\section*{Polishing a Mo/Si stack: predict the diffuse response}

Incoming roughness that survives from one period to the next makes the periods scatter in phase in selected directions. For a model ion-polished Mo/Si stack, the question is: \emph{how does the diffuse scatter respond when the polish, the viewing geometry, the wavelength or the period is changed?} At each pause, commit to a sign and a rough size before reading on.

\subsection*{The tool}

Count periods $j$ upward from the substrate. Both interfaces of period $j$ carry the same height profile, with Fourier amplitude $h_j$ at lateral spatial frequency $f$ (cycles per length). Each new period inherits a fraction $a$ of the profile below it and adds fresh roughness $g_j$:
\begin{equation}
h_j=a\,h_{j-1}+g_j,\qquad 0<a<1 .
\end{equation}
The $g_j$ have zero mean, are independent of all earlier profiles, and have spectrum $G=\langle|g_j|^2\rangle$. When every period has the same spectrum $S=\langle|h_j|^2\rangle$, the recursion gives
\begin{equation}
S=\frac{G}{1-a^2},\qquad \langle h_jh_k^*\rangle=S\,a^{|j-k|}. \label{eq:corr}
\end{equation}

Take single scattering to first order in the heights, and neglect absorption, so that all periods scatter with equal strength. With phase step $p$ per period, the amplitude is proportional to $\sum_j h_j e^{ijp}$. For $N$ periods the mean power per period is $KS\,M_N$, where $K$ collects the optical factors and
\begin{equation}
M_N=1+2\sum_{m=1}^{N-1}\left(1-\frac mN\right)a^m\cos mp .
\end{equation}
For $N\to\infty$ at fixed $a$, the geometric series gives
\begin{equation}
M(a,p)=\frac{1-a^2}{1-2a\cos p+a^2}. \label{eq:M}
\end{equation}
This multiplier compares the stack with one of uncorrelated periods ($a=0$) having the same $S$. Its peak, at $p=2\pi$ times an integer, is $(1+a)/(1-a)$.

\subsection*{The starting point}

Light of wavelength $\lambda=$ 13.5 nm arrives at normal incidence on periods of thickness $d=$ 6.9 nm. Angles are measured from the normal, and refraction is neglected. For scattering angle $\theta$,
\begin{equation}
p=\frac{2\pi d}{\lambda}(1+\cos\theta),\qquad f=\frac{\sin\theta}{\lambda}.
\end{equation}
The resonance $p=2\pi$ lies at $\cos\theta=\lambda/d-1$, so its lateral frequency obeys
\begin{equation}
f^2=\frac{2d-\lambda}{\lambda d^2}. \label{eq:f}
\end{equation}
Here $\theta=$ 17.0 degrees and $f=$ 0.0216 nm$^{-1}$.

One polishing pass per period is modelled by
\begin{equation}
a(f)=e^{-s},\qquad s=(f/f_c)^2,
\end{equation}
with an assumed cutoff $f_c=$ 0.05 nm$^{-1}$ that does not depend on $d$. At the resonance $a=$ 0.830, and the peak multiplier is 10.7.

\subsection*{Change 1: a second polishing pass, seen at resonance}

A second identical pass in every period replaces $a$ by $a^2$. First suppose that $S$ is unchanged, then that $G$ is unchanged. The factor $K$ stays fixed.

\textbf{Pause.} Does the resonant power rise or fall? Which assumption gives the larger response?

\textbf{Reasoning.} Weaker inheritance leaves fewer periods scattering in phase, so the power falls. If $G$ is fixed, equation~\eqref{eq:corr} also lowers $S$, and the fall is deeper.

\textbf{Calculation.} At fixed $S$, the ratio of new to old power is
\begin{equation}
\frac{(1+a^2)/(1-a^2)}{(1+a)/(1-a)}=\frac{1+a^2}{(1+a)^2},
\end{equation}
which is 0.504 here. At fixed $G$, combine equations~\eqref{eq:corr} and \eqref{eq:M}:
\begin{equation}
KSM=\frac{KG}{1-2a\cos p+a^2}. \label{eq:G}
\end{equation}
At resonance the ratio becomes $(1-a)^2/(1-a^2)^2=1/(1+a)^2$, or 0.299. For $0<a<1$, the first ratio lies between $1/2$ and 1, and the second between $1/4$ and 1.

\subsection*{Change 2: the same extra pass, seen between resonances}

Now keep $f$ but tilt the incident beam and move the detector until $p=\pi$. With both directions in one plane, incidence at 42.7 degrees and exit at 75.9 degrees satisfy
\begin{equation}
\cos\theta_i+\cos\theta_s=\frac{\lambda}{2d},\qquad
\sin\theta_s-\sin\theta_i=\lambda f .
\end{equation}
Compare one pass with two in this same geometry.

\textbf{Pause.} Does extra polish reduce the scatter here too?

\textbf{Reasoning.} Every cosine in the series for $M$ averages to zero over a full cycle of $p$, so the average of $M$ is 1 for every $a$. At fixed $S$, a lower peak must be paid for elsewhere. At $p=\pi$ neighbouring periods cancel, and weaker inheritance spoils the cancellation. The power rises.

\textbf{Calculation.} Since $M(a,\pi)=(1-a)/(1+a)$, the fixed-$S$ ratio is
\begin{equation}
\frac{M(a^2,\pi)}{M(a,\pi)}=\frac{(1+a)^2}{1+a^2},
\end{equation}
the reciprocal of the resonant ratio, equal to 1.98. At fixed $G$, equation~\eqref{eq:G} gives $(1+a)^2/(1+a^2)^2$, or 1.17. It still exceeds 1 because $a>a^2$, but the lower $S$ offsets part of the rise.

Where does the sign turn for a small change of $a$ at fixed $S$? Differentiate:
\begin{equation}
\frac{\partial M}{\partial a}=\frac{2[(1+a^2)\cos p-2a]}{(1-2a\cos p+a^2)^2}.
\end{equation}
Lowering $a$ raises the power when $\cos p<2a/(1+a^2)$, and lowers it when $\cos p$ is larger than this value.

\subsection*{Change 3: a longer wavelength at the same lateral frequency}

Return to normal incidence and one pass. Raise the wavelength to 13.8 nm, moving the detector so that $f$, and hence $a$, stays fixed.

\textbf{Pause.} Which way does $M$ move, and does it lose more than half its value?

\textbf{Reasoning.} Eliminating $\theta$ gives
\begin{equation}
p=2\pi d\left(\frac1\lambda+\sqrt{\frac1{\lambda^2}-f^2}\right).
\end{equation}
Both terms fall as $\lambda$ grows, so $p$ leaves the resonance from below and $M$ drops. Write the drop as
\begin{equation}
\frac{M(a,p)}{M(a,2\pi)}=\left[1+\frac{4a\sin^2(p/2)}{(1-a)^2}\right]^{-1}.
\end{equation}
Half the peak is reached at a detuning $2\arcsin[(1-a)/(2\sqrt a)]$, here 0.187 rad. The actual detuning is 0.143 rad, which is smaller, so more than half remains.

\textbf{Calculation.} The ratio is 0.632. With two passes it would be 0.874: a smaller $a$ gives a lower but broader peak.

The detuning $2\pi-p$ is varied here from close to resonance up to $p=\pi$, with the inheritance held at $a=$ 0.830 for one pass and 0.688 for two. Near resonance the second pass lowers the multiplier $M$; beyond the crossing of the curves it raises it. At the detuning of Change 3, marked by the vertical line, the one-pass curve has already dropped clearly below its plateau, while the two-pass curve has fallen only slightly.

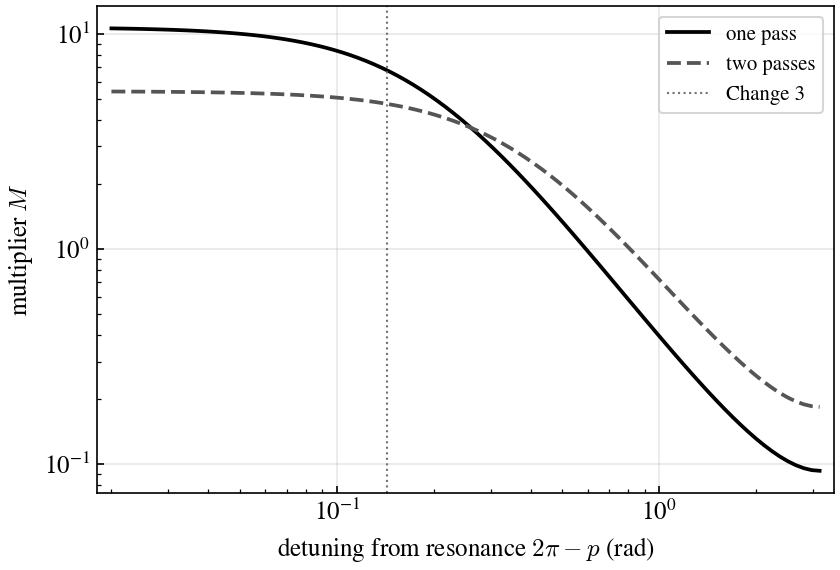

\subsection*{Change 4: a thicker period}

Restore the original wavelength and one pass. Increase $d$ to 7.1 nm and follow the resonance to its new angle.

\textbf{Pause.} The thickness grows by a factor of 1.03. Is the peak multiplier's response comparably small?

\textbf{Reasoning.} Equation~\eqref{eq:f} contains the difference $2d-\lambda$, which grows by a factor of 2.33. The resonance moves to larger $f$, where less roughness is inherited, so the peak falls. For small $s$, $(1+a)/(1-a)=\coth(s/2)$ has leading term $2/s$. The predicted ratio is therefore $s_{\mathrm{old}}/s_{\mathrm{new}}=$ 0.454.

\textbf{Calculation.} The new angle is 25.7 degrees, with $a=$ 0.663. The peak multiplier becomes 4.93, a ratio of 0.459. This ratio describes the multiplier; the power also contains $K$ and $S$ at the new angle and frequency.

\subsection*{Check your predictions}

\begin{tabular}{lll}
Change & Response & New/old \\ \hline
Second pass, $p=2\pi$, fixed $S$ & power falls & 0.504 \\
Second pass, $p=2\pi$, fixed $G$ & power falls & 0.299 \\
Second pass, $p=\pi$, fixed $S$ & power rises & 1.98 \\
Second pass, $p=\pi$, fixed $G$ & power rises & 1.17 \\
Longer wavelength, fixed $f$ & multiplier falls & 0.632 \\
Thicker period, at resonance & multiplier falls & 0.459
\end{tabular}